## Ricci flow of the general nonlinear sigma model

Let $\phi^i(x)$, $i=1,\dots,n$, be coordinates of a Riemannian manifold $M$ with metric $g_{ij}$, and let configurations have weight $e^{-S}$ with

$$S=\frac12\int d^dx\; g_{ij}(\phi)\,\partial_\mu\phi^i\partial_\mu\phi^j ,\qquad d=2+\epsilon .$$

The measure is $\prod_x\sqrt{\det g}\,d^n\phi$. Momenta are cut off at $\Lambda$, and lengths are measured in units of $1/\Lambda$ after each step, so that $g_{ij}$ is dimensionless. The flow parameter $l$ is the logarithm of the length scale and grows towards large distances.

The curvature convention is $[\nabla_i,\nabla_j]V^k=R^k{}_{lij}V^l$ and $R_{ij}=R^k{}_{ikj}$. The unit sphere $S^n$ then has $R_{ij}=(n-1)g_{ij}$.

The result, at one loop and leading order in $\epsilon$, is

$$\boxed{\;\frac{dg_{ij}}{dl}=\epsilon\,g_{ij}-\frac{1}{2\pi}R_{ij}+\nabla_iv_j+\nabla_jv_i\;}$$

The vector field $v$ depends on how the coordinates are carried along. It describes the change of variables $\phi^i\to\phi^i+v^i\,dl$ and leaves the partition function unchanged.

Loops are counted by writing $g_{ij}\to g_{ij}/\hbar$. An $L$-loop contribution to the flow then has degree $1-L$ in $g$. The one-loop term has degree 0, which agrees with the invariance of $R_{ij}$ under $g\to cg$ at constant $c$. With $\epsilon g_{ij}$ and $R_{ij}$ taken to be of the same order, corrections of the form $\epsilon R_{ij}$ are dropped, and loop integrals are evaluated at $d=2$.

## First derivation: background field and momentum shell

### Expansion along geodesics

Write the field as the endpoint of a geodesic that starts at a slow background $\bar\phi(x)$ with initial velocity $\xi(x)$:

$$\phi_s(x)=\exp_{\bar\phi(x)}\big(s\,\xi(x)\big),\qquad \phi=\phi_{s=1}.$$

Set $T=\partial_s\phi_s$ and $V_\mu=\partial_\mu\phi_s$. The geodesic equation is $D_sT=0$, and the absence of torsion gives $D_sV_\mu=D_\mu T$. Hence

$$\partial_s\,\tfrac12\langle V_\mu,V_\mu\rangle=\langle V_\mu,D_\mu T\rangle ,$$

$$\partial_s^2\,\tfrac12\langle V_\mu,V_\mu\rangle=\langle D_\mu T,D_\mu T\rangle+\langle V_\mu,[D_s,D_\mu]T\rangle .$$

The commutator is the curvature acting on $T$. With $\langle R(T,V)T,V\rangle=-R_{ikjl}V^iT^kV^jT^l$, Taylor's theorem at $s=0$ gives the Lagrangian through second order in $\xi$:

$$\mathcal L=\tfrac12 g_{ij}\partial_\mu\bar\phi^i\partial_\mu\bar\phi^j+g_{ij}\partial_\mu\bar\phi^iD_\mu\xi^j+\tfrac12g_{ij}D_\mu\xi^iD_\mu\xi^j-\tfrac12R_{ikjl}\,\partial_\mu\bar\phi^i\partial_\mu\bar\phi^j\,\xi^k\xi^l .$$

The metric and curvature are taken at $\bar\phi$. Cubic and higher terms in $\xi$ contribute from two loops onward.

### Integration over the shell

Introduce a local orthonormal frame on $M$ and denote the frame components of $\xi$ by $\xi^a$. Then

$$D_\mu\xi^a=\partial_\mu\xi^a+A_\mu^{ab}\xi^b,\qquad A_\mu^{ab}=-A_\mu^{ba},$$

where $A_\mu$ is the spin connection contracted with $\partial_\mu\bar\phi^i$. The functions $\xi^a(x)$ contain the momenta $\Lambda/b<|k|<\Lambda$. The momenta of $\bar\phi$ are taken to zero at fixed $b>1$, and $b\to1$ is taken afterwards.

The term linear in $\xi$ vanishes, because a product of slow factors has no component in the shell. To leading order the measure is $\prod d\xi^a$; its dependence on $\xi$ again enters at higher loop order. The free shell propagator at coincident points is

$$\langle\xi^a\xi^b\rangle=\delta^{ab}G,\qquad G=\int_{\Lambda/b}^{\Lambda}\frac{2\pi k\,dk}{(2\pi)^2}\,\frac1{k^2}=\frac{\ln b}{2\pi}.$$

The curvature term therefore contributes

$$-\tfrac12G\,R_{ikjl}g^{kl}\,\partial_\mu\bar\phi^i\partial_\mu\bar\phi^j=-\tfrac12G\,R_{ij}\,\partial_\mu\bar\phi^i\partial_\mu\bar\phi^j .$$

### Cancellation of the connection

Two further terms are quadratic in background gradients. The first is the average of $\tfrac12A_\mu^{ab}A_\mu^{ac}\xi^b\xi^c$, which equals

$$\tfrac12G\sum_{ab}A_\mu^{ab}A_\mu^{ab}.$$

The second comes from $S_A=\int A_\mu^{ab}\,\partial_\mu\xi^a\,\xi^b$ at second order. The two Wick contractions are equal because $A_\mu$ is antisymmetric, so $-\tfrac12\langle S_A^2\rangle$ gives the density

$$-\sum_{ab}A_\mu^{ab}A_\nu^{ab}\int_{\rm shell}\frac{d^2k}{(2\pi)^2}\frac{k_\mu k_\nu}{k^4}=-\tfrac12G\sum_{ab}A_\mu^{ab}A_\mu^{ab},$$

where the angular average of $k_\mu k_\nu$ is $\tfrac12k^2\delta_{\mu\nu}$. The two terms cancel, and the choice of frame drops out.

### Rescaling

The shell integration has changed the metric to $g_{ij}-G R_{ij}$. Setting $x=bx'$ restores the cutoff and multiplies the gradient term by $b^{d-2}$:

$$g'_{ij}=b^{\epsilon}\left(g_{ij}-\frac{\ln b}{2\pi}R_{ij}\right).$$

With $\ln b=dl$, the first order in $dl$ is

$$\frac{dg_{ij}}{dl}=\epsilon g_{ij}-\frac1{2\pi}R_{ij}.$$

In these geodesic variables $v=0$.

## Second derivation: plane-wave metrics and covariance

This route makes no geodesic expansion. It finds the general form of the one-loop term from covariance, then fixes the coefficients by the scaling of composite operators in a free theory.

### The allowed tensors

Assume that the one-loop term is, after a suitable reparametrisation, a local covariant symmetric tensor built from $g_{ij}$. Consider a contraction of $r$ Riemann tensors with $s$ additional covariant derivatives. With all indices lowered it has $4r+s$ indices and degree $r$ in $g$. Reducing it to two free indices takes $(4r+s-2)/2$ inverse metrics, so its degree is

$$r-\frac{4r+s-2}{2}=1-r-\frac s2 .$$

Degree 0 requires $2r+s=2$. The case $r=0$ gives nothing, because the covariant derivative of the metric vanishes. The case $r=1$, $s=0$ leaves

$$\beta^{(1)}_{ij}=\alpha R_{ij}+\gamma R\,g_{ij}$$

with constants $\alpha$ and $\gamma$ that may depend on $n$.

### Flow of a small plane wave

Take $d=2$ and

$$g_{ij}=\delta_{ij}+h_{ij}(\phi),\qquad h_{ij}=e_{ij}\,e^{iq\cdot\phi},$$

to first order in $h$. Real perturbations are superpositions of such waves. Split $\phi=\phi_<+\phi_>$ linearly, with $\phi_>$ in the momentum shell. The free action separates, and the effective action to this order is $S_0[\phi_<]+\langle S_h\rangle$, where the average is over the Gaussian field $\phi_>$.

At one point, $\langle\phi_>^i\phi_>^j\rangle=G\delta^{ij}$, and therefore

$$\langle e^{iq\cdot\phi_>}\rangle=e^{-q^2G/2}.$$

The mixed average of $\partial_\mu\phi_>^j$ with $e^{iq\cdot\phi_>}$ is proportional to $\langle\partial_\mu\phi_>\phi_>\rangle$. It vanishes, because its integrand is odd in $k$. The terms with two slow gradients thus give

$$h'_{ij}=e^{-q^2G/2}h_{ij}.$$

The term with two fast gradients produces no gradient of $\phi_<$. It is

$$\tfrac12P\,\mathrm{tr}\,h'(\phi_<),\qquad P=\int_{\rm shell}\frac{d^2k}{(2\pi)^2}.$$

The measure $\sqrt{\det g}$ contributes $-\tfrac12\rho\,\mathrm{tr}\,h$ to the Lagrangian, where $\rho$ is the density of all modes below the cutoff. Its average is $-\tfrac12\rho\,\mathrm{tr}\,h'$. The sum $-\tfrac12(\rho-P)\,\mathrm{tr}\,h'$ is the measure term of the metric $\delta_{ij}+h'_{ij}$ for the modes that remain. No separate potential is generated.

With $G=dl/2\pi$ the linear flow is

$$\frac{dh_{ij}}{dl}=-\frac{q^2}{4\pi}h_{ij}=\frac1{4\pi}\,\partial^2h_{ij},$$

where $\partial^2$ is the flat Laplacian on the target.

### Matching the coefficients

To first order in $h$,

$$R_{ij}=\tfrac12\left(\partial_i\partial_kh_{kj}+\partial_j\partial_kh_{ki}-\partial^2h_{ij}-\partial_i\partial_j h_{kk}\right),$$

$$R=\partial_i\partial_jh_{ij}-\partial^2h_{kk}.$$

Choose a transverse wave, $q_ie_{ij}=0$, and contract each side of the flow with $u_iu_j$, where $u$ is a unit vector orthogonal to $q$. A reparametrisation term has the form $q_iv_j+q_jv_i$ and drops out. With $e_{uu}=u_iu_je_{ij}$, what remains is

$$-\frac{q^2}{4\pi}e_{uu}=\frac{\alpha q^2}{2}\,e_{uu}+\gamma q^2e_{kk}.$$

For $n\ge3$ there are transverse waves with $e_{kk}=0$ and $e_{uu}\ne0$, which give $\alpha=-1/(2\pi)$. A wave with $e_{kk}\neq0$ then gives $\gamma=0$.

For $n=2$ one has $e_{kk}=e_{uu}$, so $\alpha+2\gamma=-1/(2\pi)$. Since $R_{ij}=\tfrac12Rg_{ij}$ in two dimensions, the tensor is again $(\alpha+2\gamma)R_{ij}=-R_{ij}/(2\pi)$. For $n=1$ the curvature vanishes.

Hence $\beta^{(1)}_{ij}=-R_{ij}/(2\pi)$. The rescaling of lengths in $d=2+\epsilon$ adds $\epsilon g_{ij}$, and the boxed result follows. For the linear split of this section, comparison of the linear flow with $-R_{ij}/(2\pi)$ gives the reparametrisation

$$v_i=\frac1{4\pi}\left(\partial_kh_{ki}-\tfrac12\partial_ih_{kk}\right)$$

to first order in $h$.

## Symmetric spaces and a single coupling

Let $M=K/H$ be an irreducible Riemannian symmetric space, meaning that $H$ acts irreducibly on the tangent space at a point. The Ricci tensor is $K$-invariant. With one index raised it is a self-adjoint operator that commutes with $H$, and its eigenspaces are invariant subspaces. Irreducibility leaves one eigenvalue, so $R_{ij}$ is proportional to the metric and $M$ is an Einstein space.

The same argument shows that an invariant metric is fixed up to one factor. Write $g_{ij}=\hat g_{ij}/t$ with fixed $\hat g_{ij}$ and $R_{ij}=\lambda\hat g_{ij}$. The flow becomes

$$\frac{dt}{dl}=-\epsilon t+\frac{\lambda}{2\pi}t^2 .$$

A product of irreducible factors has one such coupling for each factor.

## Grassmannian replica manifold of a silicon inversion layer

Consider a model of the electron layer in a Si MOSFET: noninteracting electrons in a random potential, with time-reversal symmetry, conserved spin, and valleys mixed by scattering into a single diffusive sector. Take as a premise that $N$ fermionic replicas lead to

$$S=\frac{\sigma}{16}\int d^2x\,\mathrm{tr}\,(\partial_\mu Q)^2,\qquad Q\in\frac{Sp(2N)}{Sp(N)\times Sp(N)},$$

where $\sigma$ is the sheet conductance per spin in units of $e^2/h$. Here $Sp(m)$ is the compact group of $2m\times2m$ matrices, and $Q=U\Lambda_0U^{-1}$ with $\Lambda_0=\mathrm{diag}(1,-1)$ in blocks of size $2N$.

### Metric

A tangent vector $X$ at $\Lambda_0$ is an anti-Hermitian matrix in the Lie algebra that anticommutes with $\Lambda_0$. Then $\delta Q=[X,\Lambda_0]=2X\Lambda_0$ and $\mathrm{tr}(\delta Q)^2=-4\,\mathrm{tr}X^2$. Comparison with $S=\tfrac12\int g(\partial_\mu,\partial_\mu)$ gives

$$g(X,X)=\frac{\sigma}{2}\left(-\mathrm{tr}X^2\right).$$

### Ricci tensor

For a symmetric space with the metric $\langle X,Y\rangle=-\mathrm{tr}XY$, the curvature obeys $\langle R(X,Y)Y,X\rangle=\|[X,Y]\|^2$. Summing $Y$ over an orthonormal tangent basis gives $-\mathrm{Tr}\,\mathrm{ad}_X^2$ restricted to the tangent space. Because $\mathrm{ad}_X$ exchanges the tangent space with the algebra of $H$, this is half the trace over the whole algebra:

$$\mathrm{Ric}(X,X)=-\tfrac12\mathrm{Tr}\,\mathrm{ad}_X^2 .$$

Let $X$ have eigenvalues $\pm i\theta_j$, $j=1,\dots,m$. For $Sp(m)$ the nonzero eigenvalues of $\mathrm{ad}_X$ are $\pm i(\theta_j\pm\theta_k)$ for $j<k$, and $\pm2i\theta_j$. Therefore

$$-\mathrm{Tr}\,\mathrm{ad}_X^2=2\sum_{j<k}\left[(\theta_j+\theta_k)^2+(\theta_j-\theta_k)^2\right]+8\sum_j\theta_j^2=4(m+1)\sum_j\theta_j^2 .$$

Since $-\mathrm{tr}X^2=2\sum_j\theta_j^2$ and $m=2N$,

$$\mathrm{Ric}(X,X)=(2N+1)\left(-\mathrm{tr}X^2\right).$$

### Flow of the conductance

Inserting both tensors into the Ricci flow gives $\tfrac12\,d\sigma/dl=\tfrac12\epsilon\sigma-(2N+1)/(2\pi)$, or

$$\frac{d\sigma}{dl}=\epsilon\sigma-\frac{2N+1}{\pi}\;\xrightarrow{\;N\to0\;}\;\epsilon\sigma-\frac1\pi .$$

In the layer $\epsilon=0$. Integration from the mean free path $\ell$ to the length $L$ at which phase coherence ends gives the weak-localisation logarithm

$$\sigma(L)=\sigma(\ell)-\frac1\pi\ln\frac L\ell .$$

For an assumed $\sigma(\ell)=6$ and assumed lengths $\ell=40$ nm and $L=800$ nm, the model gives $\sigma(L)=5.05$. The two spin directions together lose 1.91 in units of $e^2/h$.

For $\epsilon>0$ the one-loop flow has a fixed point $\sigma^*=1/(\pi\epsilon)$. Since $d(\sigma-\sigma^*)/dl=\epsilon(\sigma-\sigma^*)$, it is unstable, and the correlation-length exponent is $1/\epsilon$ at this order.

The plot below shows solutions $\sigma(l)$ of the one-loop flow in the replica limit at fixed $\epsilon=0.1$, for three starting values near $\sigma^*=3.18$. The conductance grows with $l$ when it starts above $\sigma^*$ and falls when it starts below, and the distance from the fixed point increases in both cases.

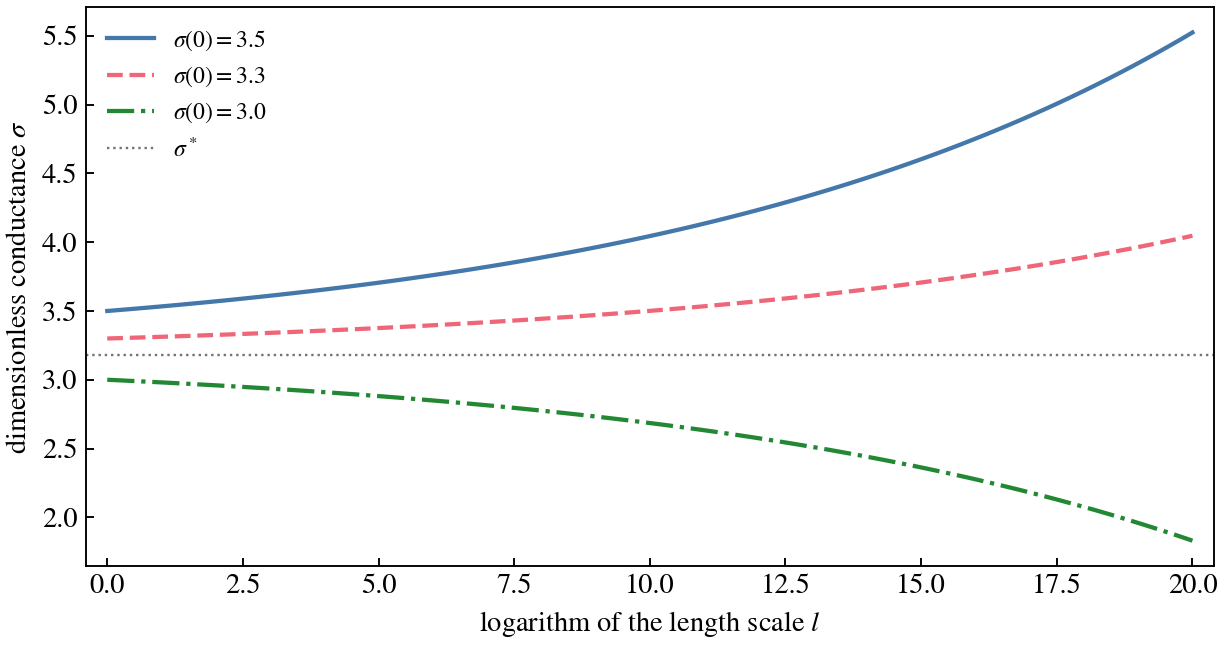

If a magnetic field breaks time-reversal symmetry, take the manifold $U(2N)/U(N)\times U(N)$ and the action $(\sigma/8)\int\mathrm{tr}(\partial_\mu Q)^2$. For a traceless $X$ in $su(m)$ with eigenvalues $i\theta_j$,

$$-\mathrm{Tr}\,\mathrm{ad}_X^2=\sum_{j,k}(\theta_j-\theta_k)^2=2m\left(-\mathrm{tr}X^2\right).$$

Hence $\mathrm{Ric}(X,X)=2N(-\mathrm{tr}X^2)$, while $g(X,X)=\sigma(-\mathrm{tr}X^2)$. The flow is

$$\frac{d\sigma}{dl}=\epsilon\sigma-\frac N\pi ,$$

and its one-loop term vanishes in the replica limit.

## What each route assumes

Both routes assume a smooth target metric, a local action with two gradients, an expansion in loops, and leading order in $\epsilon$. They describe fluctuations around a slowly varying field and do not sum over topologically distinct configurations.

**The background-field route** assumes that the fluctuating field can be written as a slow field plus a geodesic displacement whose frame components lie in the shell. It takes the background momenta to zero before the shell becomes thin. Covariance of the gradient term is obtained through the cancellation of the spin connection at $d=2$. No expansion about a flat target is made; the loop expansion requires the curvature of the dimensionless metric $g_{ij}$ to be small.

**The plane-wave route** assumes that the one-loop flow, up to reparametrisation, is given by a local covariant tensor. The explicit calculation is then needed to first order around a flat target. Covariance and the loop degree extend that result to a curved target; without this premise the calculation would determine the linearised flow alone.

**The application to the inversion layer** adds the stated sigma-model action, the identification of its coupling with the conductance, and the continuation of the polynomial $2N+1$ to $N=0$. These premises concern the disordered electron system and are not needed for the Ricci flow itself.